# Fluorine density in a pulsed SF₆ plasma: mean and ripple

## Problem

A pulsed SF₆ plasma etches a silicon wafer. The source is on for a fraction $d$ of each period $T$ and off for the rest. Treat the chamber as a well-mixed model reactor with a uniform F-atom density $n$, under these premises:

- While the source is on, F atoms are produced at a constant rate $G$ per unit volume. While it is off, production is zero. Continuous-wave (CW) operation has the same $G$ all the time.
- F atoms are lost by two first-order processes, at the chamber walls and at the silicon. Their loss times $\tau_w$ and $\tau_{Si}$ are the same in both phases.
- The pulsing has run long enough for the density to repeat from cycle to cycle.

| Quantity | Value | Status |
|---|---|---|
| Duty $d$ | 0.4 | given |
| Period $T$ | 2 ms | given |
| Production rate $G$ | 2 × 10¹⁶ cm⁻³ s⁻¹ | assumed |
| Wall-loss time $\tau_w$ | 4 ms | assumed |
| Silicon-loss time $\tau_{Si}$ | 12 ms | assumed |

Find:

1. the CW density $n_{cw}$;
2. the cycle-mean density $\bar n$;
3. the largest and smallest densities and their ratio;
4. the longest period that keeps $n_{max}/n_{min}$ at or below 1.2 at the same duty, and the effect of this change on the mean F uptake by the silicon.

## Solution

### Step 1: One loss time and the CW density

Two first-order losses act side by side, so their rates add:

$$\frac{1}{\tau}=\frac{1}{\tau_w}+\frac{1}{\tau_{Si}},\qquad \frac{dn}{dt}=\begin{cases}G-n/\tau & \text{(on)}\\ -n/\tau & \text{(off)}\end{cases}$$

With the data, 1/τ = 1/(4 ms) + 1/(12 ms), which gives τ = 3 ms.

In CW operation $dn/dt=0$, so $n_{cw}=G\tau$. This is (2 × 10¹⁶ cm⁻³ s⁻¹) × (0.00300 s) = **6.00 × 10¹³ cm⁻³**.

### Step 2: The mean

**Predict first.** A longer period gives the density more time to decay while the source is off. Does the mean fall when $T$ grows at fixed $d$?

Integrate the balance over one full period, starting at switch-on:

$$n(T)-n(0)=G\,dT-\frac{1}{\tau}\int_0^T n\,dt .$$

Here $dT$ on the right, outside the integral, is the on-time, duty times period. In the repeating state $n(T)=n(0)$, so the left side vanishes. The integral equals $\bar n\,T$, and therefore

$$\boxed{\bar n=d\,G\tau=d\,n_{cw}}$$

The period has cancelled. The mean does not fall: a longer off-phase comes with a longer on-phase, and the two effects on the mean compensate for any $T$.

Numerically, $\bar n$ = 0.4 × 6.00 × 10¹³ cm⁻³ = **2.40 × 10¹³ cm⁻³**.

### Step 3: The ripple

**Predict first.** At which two instants in the cycle do the extremes occur, and which phase gives their ratio most directly?

Call the density at switch-on $n_0$ and the density at switch-off $n_1$. The off-phase lasts $(1-d)T$ and is a pure exponential decay from $n_1$ to $n_0$:

$$n_0=n_1\,e^{-(1-d)T/\tau}.$$

In the on-phase, with $t$ counted from switch-on, the solution relaxes towards $n_{cw}$:

$$n(t)=n_{cw}+(n_0-n_{cw})\,e^{-t/\tau}.$$

At $t=dT$ it must reach $n_1$:

$$n_1=n_{cw}\left(1-e^{-dT/\tau}\right)+n_0\,e^{-dT/\tau}.$$

**Pause.** You have two equations for two unknowns. Eliminate $n_0$ before reading on.

Inserting the first relation turns the last term into $n_1e^{-T/\tau}$, so

$$n_1=n_{cw}\,\frac{1-e^{-dT/\tau}}{1-e^{-T/\tau}} .$$

For $0<d<1$ the fraction is below 1. Hence $n_0<n_1<n_{cw}$: the density rises throughout the on-phase and falls throughout the off-phase. The extremes are therefore $n_{max}=n_1$ at switch-off and $n_{min}=n_0$ at switch-on, and

$$\boxed{\frac{n_{max}}{n_{min}}=e^{(1-d)T/\tau}}$$

This solution also shows that the repeating state exists. It is reached from any starting density, because the difference between two solutions obeys $d\delta/dt=-\delta/\tau$ in both phases and dies out as $e^{-t/\tau}$.

Now the numbers. The durations divided by τ are pure numbers:

- on-phase: $dT/\tau$ = (0.800 ms)/(3 ms) = 0.267
- off-phase: $(1-d)T/\tau$ = (1.20 ms)/(3 ms) = 0.400
- full period: $T/\tau$ = (2 ms)/(3 ms) = 0.667

The results are:

- $n_{max}$ = 0.481 $n_{cw}$ = **2.89 × 10¹³ cm⁻³**
- $n_{min}$ = 0.322 $n_{cw}$ = **1.93 × 10¹³ cm⁻³**
- $n_{max}/n_{min}$ = **1.49**

### Step 4: Check the mean against the waveform

Step 2 found the mean without knowing the shape of $n(t)$. Now that the shape is known, the area under it provides a check.

**Predict first.** In the on-phase the density lies below $n_{cw}$, so the area falls short of $n_{cw}\,dT$. What must make up the shortfall?

Integrating the two exponentials gives

$$\int_{on}n\,dt=n_{cw}\,dT-\tau(n_{max}-n_{min}),\qquad \int_{off}n\,dt=\tau(n_{max}-n_{min}).$$

The atoms that survive into the off-phase supply exactly the missing area. With the data:

- on-phase area: 1.95 × 10¹⁰ cm⁻³ s
- off-phase area: 2.85 × 10¹⁰ cm⁻³ s
- sum divided by $T$: 2.40 × 10¹³ cm⁻³

The last value agrees with $\bar n$ from Step 2.

### Step 5: A limit on the ripple

**Predict first.** The duty is fixed. Must the period become longer or shorter to reduce the ratio to 1.2?

Let $r$ be the largest allowed ratio. Taking the logarithm of $e^{(1-d)T/\tau}\le r$ gives

$$T\le T_{lim}=\frac{\tau\ln r}{1-d}.$$

Thus $T_{lim}$ = (3 ms) × ln(1.2)/(1 − 0.4) = **0.912 ms**. The period must be shorter than the original 2 ms, and the pulse frequency must be at least 1100 s⁻¹.

What happens to the silicon's F uptake? Per unit chamber volume its instantaneous rate is $n/\tau_{Si}$. This is linear in $n$, so its cycle mean depends on the mean density alone:

$$\bar U=\frac{\bar n}{\tau_{Si}}=\frac{d\,G\tau}{\tau_{Si}} .$$

Its value is (2.40 × 10¹³ cm⁻³)/(0.0120 s) = **2.00 × 10¹⁵ cm⁻³ s⁻¹**, both before and after the change of period. Under the stated premises, the period sets the ripple at fixed duty and leaves the mean uptake unchanged.

The F-atom density in the repeating state is plotted against the period $T$, with the duty fixed at 0.4, $G$ at 2 × 10¹⁶ cm⁻³ s⁻¹ and $\tau$ at 3 ms. As the period grows, $n_{max}$ and $n_{min}$ move apart while the mean $\bar n$ stays level. The vertical line marks $T_{lim}$, where $n_{max}/n_{min}$ reaches 1.2.

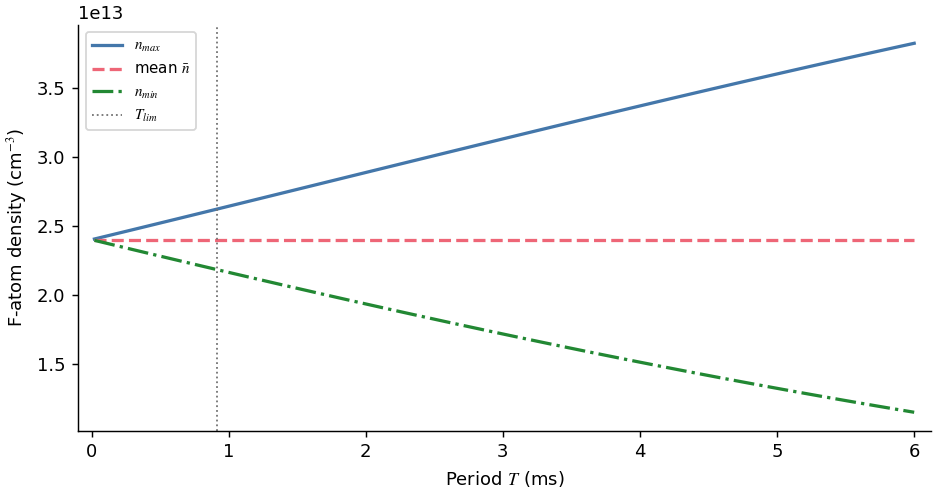

## Answers

| Quantity | Result |
|---|---|
| CW density | 6.00 × 10¹³ cm⁻³ |
| Cycle-mean density | 2.40 × 10¹³ cm⁻³ |
| Largest density, at switch-off | 2.89 × 10¹³ cm⁻³ |
| Smallest density, at switch-on | 1.93 × 10¹³ cm⁻³ |
| Ratio of largest to smallest | 1.49 |
| Longest period for a ratio of 1.2 | 0.912 ms |
| Mean F uptake by silicon per chamber volume | 2.00 × 10¹⁵ cm⁻³ s⁻¹, unchanged |

These numbers belong to the model reactor with its assumed production rate and loss times.